Maximum depth of a narrow slot in (110) silicon: what if the {111} planes do etch?

QUESTION

A mask on (110) silicon has a narrow slot of length L along a <112> direction. If {111} planes do not etch, the slot stops at the depth D₀ = L/(2√3).
(a) Derive D₀ and show where the zero etch rate of {111} enters.
(b) Give {111} a small rate r, with the floor etching at the rate R. Find the first correction to the depth at which the flat floor vanishes, and say what becomes of the greatest depth.
(c) Evaluate the correction for a microchannel cooler with channels 300 µm deep.

PREMISES AND CONVENTIONS

The mask opening is treated as a line of length L and zero width. The mask does not etch, and the wafer is thicker than any depth considered. The rates r and R are normal to their planes, constant in time and equal everywhere in the slot. The cavity is the region common to the half-spaces bounded by the (110) floor and the {111} planes, all of which start at the mask opening at time t = 0.

The origin is the middle of the slot at the wafer surface. Three perpendicular coordinates are used:
x along the slot, unit vector (−1, 1, 2)/√6;
y across the slot, unit vector (1, −1, 1)/√3;
z into the wafer, unit vector (−1, −1, 0)/√2.

SOLUTION (a): THE IDEAL DEPTH [4 marks]

The side walls have normals ±(1, −1, 1)/√3. These are perpendicular to z, so the walls are vertical {111} planes.

The inclined end facets have the normals, pointing from cavity to silicon,
n₁ = (−1, −1, 1)/√3 at the end x = +L/2,
n₂ = (−1, −1, −1)/√3 at the end x = −L/2.

Scalar products with the three unit vectors give their components (x, y, z):
n₁ = (√2/3, 1/3, √(2/3)),
n₂ = (−√2/3, −1/3, √(2/3)).

Each facet passes through its end of the mask opening. If it does not move, the cavity obeys
√(2/3) z + (√2/3) x + y/3 ≤ √2 L/6,
√(2/3) z − (√2/3) x − y/3 ≤ √2 L/6.

In the slot plane y = 0 the first facet is the line z = (L/2 − x)/√3. Its slope is 1/√3, an angle of 30° to the surface. The second facet is its mirror image. Adding the two inequalities removes x and y:
2√(2/3) z ≤ √2 L/3, hence z ≤ L/(2√3) = D₀.
The point x = y = 0 reaches this bound.

The assumption enters on the right-hand sides. They contain no time because the facets stay where they started. This turns a geometrical bound into a permanent stop.

SOLUTION (b): {111} PLANES WITH A FINITE RATE [6 marks]

Step 1. Move the facets. In time t each facet advances by rt along its normal, so each right-hand side becomes √2 L/6 + rt. Adding the inequalities again gives
z ≤ D₀ + √(3/2) rt.
The factor √(3/2) is the reciprocal of the z component of the normal: a facet moving by rt along its normal moves by √(3/2) rt along the vertical.

Step 2. Check the other planes. The side walls retreat to y = ±rt. The remaining vertical {111} planes, with normals ±(−1, 1, 1)/√3, start at the slot ends and move outwards. None of them excludes the point x = y = 0, so the bound of step 1 is still reached there unless the floor lies higher.

Step 3. Include the floor, which lies at z = Rt. The depth of the slot is therefore
H(t) = the smaller of Rt and D₀ + √(3/2) rt.

Step 4. Find where the floor vanishes. Let ρ = r/R, with √(3/2) ρ < 1. While the floor exists, its depth is h = Rt, so rt = ρh. Setting y = 0 and z = h in the facet equations gives the floor length
ℓ(h) = L − 2√3 [1 − √(3/2) ρ] h.
It falls to zero at
h* = D₀ / [1 − √(3/2) ρ].

Step 5. Expand in ρ:
h* = D₀ [1 + √(3/2) ρ + …],
so the first correction is
Δ = √(3/2) ρ D₀ = ρL/(2√2).
It is positive: the facets retreat while the floor descends, and the floor survives to a greater depth.

Step 6. Interpret the result. After the floor has vanished, the bottom is the line where the two end facets meet. It descends at the rate √(3/2) r, which is smaller than R but not zero. The slot therefore has no greatest depth when r > 0. What remains of the ideal result is a change of rate at h*, from R to √(3/2) r. For a fixed time after the floor has vanished, letting r go to zero restores D₀.

Does the slot stop when its floor vanishes, or only slow down? The plot shows the depth H(t) in units of D₀ against Rt/D₀, for three assumed rate ratios R/r and for the ideal case r = 0. All curves first follow the floor; only the ideal one then becomes horizontal, while a larger r moves the bend at h* to a greater depth and makes the later descent steeper.

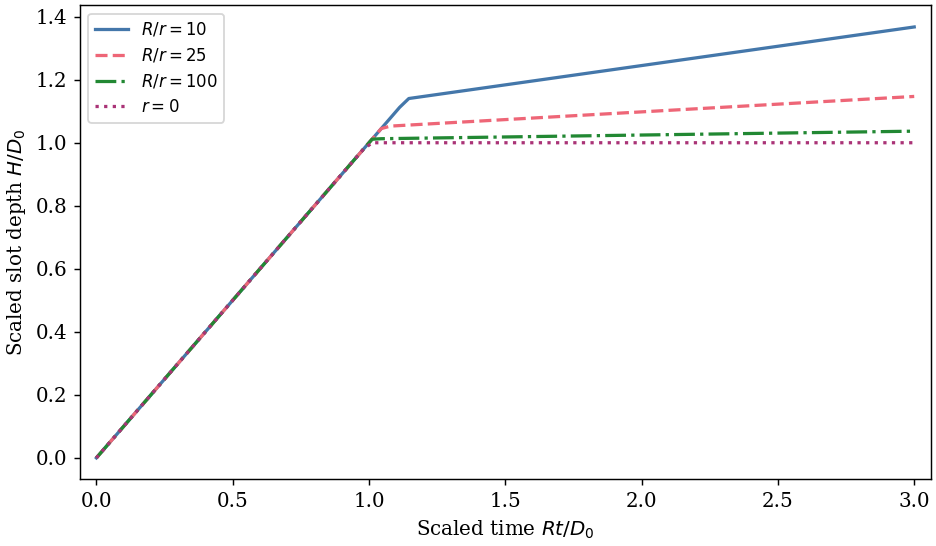

SOLUTION (c): THE MICROCHANNEL COOLER [4 marks]

Take a slot whose ideal depth equals the channel depth, D₀ = 300 µm. Its length is
L = 2√3 D₀ = 1039.2 µm.
For the model etchant a rate ratio R/r = 100 is assumed, so ρ = 1/100. The numbers below belong to this model.

First correction:
Δ = √(3/2) ρ D₀ = 3.67 µm, which is 1.22 % of D₀.

Full expression:
h* = 303.72 µm, a shift of 3.72 µm from D₀. The terms beyond first order contribute 0.046 µm.

Floor length: when the slot is 300 µm deep, the ideal floor has just shrunk to zero. With the finite rate, a floor of length
ℓ = √(3/2) ρL = 12.7 µm
is left.

Mask length: the shortest slot that keeps its floor until the depth reaches 300 µm has
L = 2√3 [1 − √(3/2) ρ] × 300 µm = 1026.5 µm.

Over-etching: if etching continues for a further one fifth of the time needed to reach h*, the bottom line descends by
√(3/2) ρh*/5 = 0.744 µm.

A slot that is too short shows the cost of relying on {111} etching. For L = 1000 µm, the ideal depth is 288.7 µm and the floor vanishes at 292.3 µm. Both lie above the required channel bottom. The remaining depth is gained at the rate √(3/2) r, and the total time to reach 300 µm is
t = (300 µm − D₀)/(√(3/2) r), with D₀ = 288.7 µm.
This is 3.08 times the time Hc/R, where Hc = 300 µm, that a slot with a surviving floor needs.

ANSWER

The zero rate of {111} fixes the end facets in place. With a finite rate, the depth at which the floor vanishes rises by √(3/2)(r/R)D₀ to first order. For D₀ = 300 µm and the assumed rate ratio, this is 3.67 µm. Beyond that point the slot deepens at √(3/2) r instead of stopping.